Student: The ions in a charge-exchange sheath collide with the gas, yet the fast neutrals they make are supposed to cross the same gas without loss. Where does the energy partition use that assumption?

Lecturer: Fix the model first. A planar sheath runs from its edge at x = 0 to the wafer at x = L, and u = x/L. We take the field as static, standing for the cycle average in a capacitive reactor, and linear, 2V₀u/L, so the total drop is V₀. O₂⁺ ions of charge e enter at rest and move through uniform O₂ gas, also at rest. Their one collision process is charge exchange, with a mean free path λ independent of energy: the ion flies on as a neutral with unchanged velocity, and a new ion starts from rest. Ions and molecules have equal masses, moving particles do not collide with each other, and the wafer absorbs whatever reaches it. Write a = L/λ, count everything per incoming ion, and measure energies in units of e·V₀.

Student: Then the ion flux is the same at every u. In a step du the field adds 2u du to the mean ion energy ε, and a fraction a du of the ions hand their energy to neutrals. So

dε/du = 2u − aε, with ε(0) = 0.  (1)

The solution is ε(u) = 2(au − 1 + exp(−au))/a², and the mean impact energy is

R = ε(1) = 2(a − 1 + exp(−a))/a².  (2)

Lecturer: And no neutral has had to travel anywhere yet. In the step du, a du neutrals are born with total energy aε du, all heading along the wafer normal. Let integrals over u run from 0 to 1. Then a neutrals are born in all, and integrating (1) gives their total energy,

∫ aε du = 1 − R.  (3)

The assumption enters when we equate what is born with what arrives, and conclude that a neutrals strike the wafer with mean energy (1 − R)/a. The ion result (2) does not depend on it.

Student: Then drop it. Give the neutrals a mean free path λₙ, independent of energy, and put b = L/λₙ. A neutral born at u arrives untouched with probability exp(−b(1 − u)), which is 1 − b(1 − u) to first order in b.

Lecturer: Call those survivors the direct beam. Weighting the births with your probability gives their number and total energy to first order:

N_dir = a(1 − b/2),  W_dir = 1 − R − bM,  (4)

where M = ∫ aε(1 − u) du. To find M, substitute aε = 2u − dε/du and integrate by parts. The boundary terms vanish, ∫ 2u(1 − u) du = 1/3, and (3) gives ∫ ε du = (1 − R)/a. Hence

M = 1/3 − (1 − R)/a.  (5)

Student: So the wafer loses the energy bM, and that is the first correction.

Lecturer: The direct beam loses it. To decide whether the wafer does, we need a collision law. Take the molecules as elastic hard spheres with no internal excitation, count every molecule set in motion as a fast neutral, and discard any that goes back across the sheath edge.

Let the line of centres at contact make an angle θ with the incoming velocity, and put μ = cos θ. The impact parameter is proportional to sin θ, and its square is uniformly distributed. So μ² is uniform, and μ has the probability density 2μ between 0 and 1. With equal masses, the target takes the velocity component along the line of centres. It leaves with direction cosine μ and a fraction μ² of the energy.

The projectile keeps the perpendicular component. Its direction cosine is μ′ = √(1 − μ²), and its energy fraction is μ′². Since μ′² is uniform too, both partners obey the same law.

Student: Both direction cosines are positive, so both molecules are still heading for the wafer.

Lecturer: Yes, and turning any energy away takes a second collision, which first contributes at order b². By (4) there are ab/2 first collisions. Each replaces one arriving molecule by two with the same total energy. To first order, the number, total energy and mean energy of all arriving neutrals are therefore

N = a(1 + b/2),  W = 1 − R,

W/N = [(1 − R)/a](1 − b/2).  (6)

The first correction to the mean energy is the factor 1 − b/2. The total has no first-order correction.

Student: You passed over the grazing molecules. After a collision at x/L = v, the path to the wafer is L(1 − v)/μ, which diverges as μ goes to zero. For them a second collision is not rare.

Lecturer: Then weigh them. There are two partners, each with density 2μ and energy fraction μ², so the scattered energy is distributed as 4μ³ dμ. The mean of 1/μ is 2 when weighted by number and 4/3 when weighted by energy. Both are finite, and that gives us a bound.

A neutral born at u has its first collision in dv with probability at most b dv. Each partner then collides again with probability at most b(1 − v)/μ. The integral of 1 − v from u to 1 is (1 − u)²/2, so the energy that meets a second collision is at most

B = (2/3)b² ∫ aε(1 − u)² du = (2/3)b²(1/6 − 2M/a).  (7)

The last step is the same integration by parts as before. All the remaining energy reaches the wafer, and a gas at rest supplies none, so for any b

1 − R − B ≤ W ≤ 1 − R.  (8)

Counting molecules instead, with two partners and a mean 1/μ of 2, the second collisions number at most 2ab² ∫ (1 − u)² du = (2/3)ab².

Student: I still distrust the sign in (6). If I divide the two quantities in (4), I get

W_dir/N_dir = [(1 − R)/a][1 + b(1/2 − d)],  (9)

with d = M/(1 − R). For d below 1/2 the mean energy goes up.

Lecturer: It does go up, for the direct beam. Your d is the distance from birthplace to wafer, in units of L, averaged with energy as the weight. Averaged by number, that distance is 1/2. Because dε/du = 2(1 − exp(−au))/a is positive, neutrals born nearer the wafer have more energy on average, and d is below 1/2. Scattering removes preferentially the slower neutrals, born far away. Equation (9) describes the survivors, while (6) also counts the scattered molecules and their partners.

Student: How large is all this for oxygen in an ashing reactor at a = 1?

Lecturer: Assume a drop V₀ = 200 V and λₙ = 5λ, so that b = 0.20. Both are parameters of the model, and the results are the model's. Equation (2) gives R = 0.736, so the ions arrive with a mean energy of 147 eV. Without neutral collisions, one neutral arrives per ion on average, with a mean energy of 52.8 eV.

To first order, (6) raises the number to 1.10 per ion and lowers the mean energy by 10%, to 47.6 eV. That comes from 0.10 first collisions per ion, against at most 0.027 second collisions.

For the direct beam, M = 0.0691 and d = 0.261. Its number falls to 0.90 per ion, while its mean energy rises by 4.8%, to 55.4 eV.

Student: And the energy I wanted to write off?

Lecturer: To first order it is 2.76 eV per ion, or 5.2% of the neutral energy, and it arrives obliquely. Integrating 4μ³ from 0 to cos φ shows that a fraction cos⁴φ of it arrives at more than an angle φ from the normal. For φ = 30°, that is 2.9% of the neutral energy.

By (8), the energy that fails to arrive is at most 0.15 eV per ion, or 0.29% of the neutral energy. So the partition into R and 1 − R survives at first order in b. The correction spreads the neutral share over more molecules and over a range of angles.

The bounds (8) on the neutral energy reaching the wafer are plotted against b for a = 1 and V₀ = 200 V, together with the energy of the direct beam, both to first order from (4) and with the exact survival probability exp(−b(1 − u)). The direct beam falls linearly at first from 52.8 eV per ion, while the total lies between two bounds that separate only as b². At the marked b = 0.20, the total is therefore almost unchanged, and scattered molecules deliver nearly all the energy that the direct beam has lost.

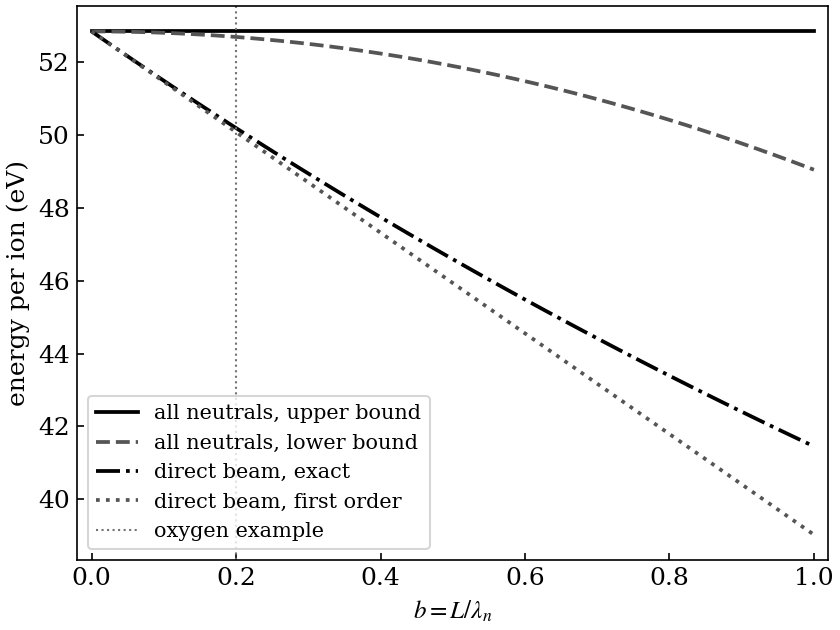

